Fixed charge and capture velocity from surface recombination

Problem

A hafnium oxide film holding N_f negative elementary charges per area passivates the back of a thinned p-type silicon sensor. The doping is N = 10¹⁵ cm⁻³, T = 300 K and ε = 11.7 ε₀ (compiled value, Ioffe Institute). Positive elementary charges of sheet density m are deposited on the film, and the effective surface recombination velocity S_eff is read. Readings made for the exercise, with M = 5 × 10¹¹ cm⁻²:

m = 0: S₁ = 20 cm/s
m = M/2: S_mid = 36 cm/s
m = M: S₂ = 79 cm/s

Independent relative standard errors: σ_S = 3 % per reading, σ_M = 2 % for M, σ_N = 5 % for N. Find N_f and the electron capture velocity S_n of the interface, with errors.

Premises

Boltzmann statistics; uniform, ionised acceptors; a neutral region behind the accumulation layer, with excess electron density Δn ≪ N at its edge; flat quasi-Fermi levels across the layer. Holes screen the whole net charge, of magnitude Q = q(N_f − m), with q the elementary charge. Electrons and interface traps add no charge. S_n is independent of m.

Forward model

Let u = −qψ/kT, with the potential ψ zero in the neutral region. Then p = N eᵘ, and Poisson's equation reads

u″ = (q²N/εkT)(eᵘ − 1).

Multiply by u′ and integrate. Gauss's law gives |u′| = qQ/εkT at the surface (index s). With y = p_s/N,

Q² = 2εkTN (y − 1 − ln y). (1)

A single trap level, with hole capture velocity S_p and emission densities n₁, p₁, has the Shockley–Read–Hall rate

U = (n_s p_s − n_i²)/[(n_s + n₁)/S_p + (p_s + p₁)/S_n].

Flat quasi-Fermi levels and low injection make the numerator NΔn. Take N ≫ p₁ + (S_n/S_p)(n_s + n₁). Then

S_eff ≡ U/Δn = S_n/y. (2)

In strong accumulation, y ≫ 1 + ln y, so

S_eff = 2εkTN S_n/Q². (3)

Inversion

One reading fixes just S_n/Q². Two separate the parameters: r = √(S₂/S₁) = N_f/(N_f − M) = 1.99, so

N_f = Mr/(r − 1) = 1.01 × 10¹² cm⁻²,
S_n = S₁q²N_f²/(2εkTN) = 6.1 × 10⁴ cm/s.

By (3), 1/√S_eff is linear in m, which predicts S_mid = 4S₂/(1 + r)² = 35.4 cm/s. The unused reading agrees within σ_S.

Errors

Logarithmic differentiation gives

δln N_f = (δln S₁ − δln S₂)/[2(r − 1)] + δln M,
δln S_n = (r δln S₁ − δln S₂)/(r − 1) + 2 δln M − δln N.

A common scale error of the readings, or an error in N, leaves N_f unchanged. To first order the relative errors are

N_f: √{σ_S²/[2(r − 1)²] + σ_M²} = 2.9 %,
S_n: √{σ_S²(r² + 1)/(r − 1)² + 4σ_M² + σ_N²} = 9.3 %.

Both diverge as r → 1, that is for M/N_f → 0. The covariance of the logarithms is σ_S²(r + 1)/[2(r − 1)²] + 2σ_M², a correlation coefficient of 0.80: a larger charge trades against faster capture.

Solving (1) and (2) for S₁ and S₂ without the strong-accumulation step lowers N_f by 0.36 % and S_n by 0.41 %, both below the standard errors.

The strong-accumulation form (3) is compared with the full solution of (1) and (2) in a plot of S_eff against m, both for N_f = 1.01 × 10¹² cm⁻² and S_n = 6.1 × 10⁴ cm/s at the given N and T. Across the three readings the curves nearly coincide. They part only as m approaches N_f and the accumulation layer vanishes: there (3) diverges, while the full solution tends to S_n.

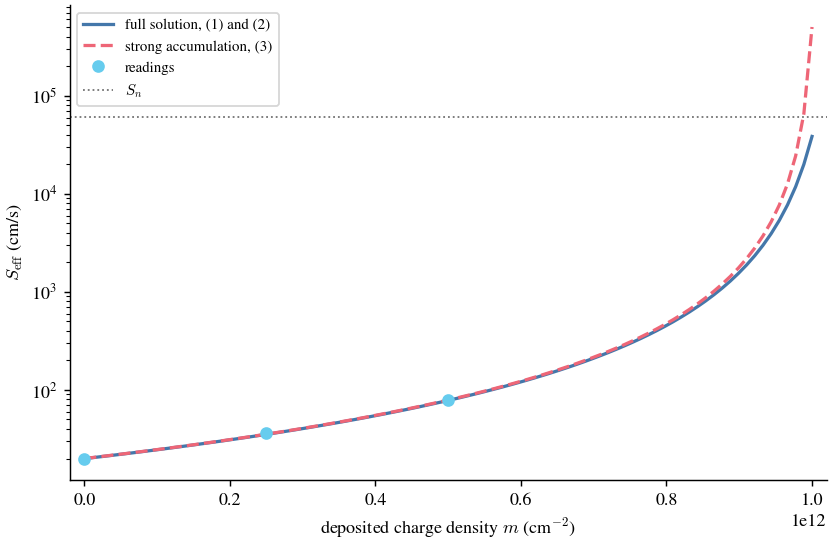

Consequence for collection

Inject electrons at the back edge of a neutral layer without bulk recombination, bounded by an absorbing junction. Assume thickness d = 5 µm and diffusivity D = 30 cm²/s. The profile is linear, so the collected flux is DΔn/d and the lost flux S_effΔn. The lost fraction is S_eff d/(D + S_eff d). In this model it is 0.033 % at m = 0, against 50 % at Q = 0, where y = 1 and S_eff = S_n.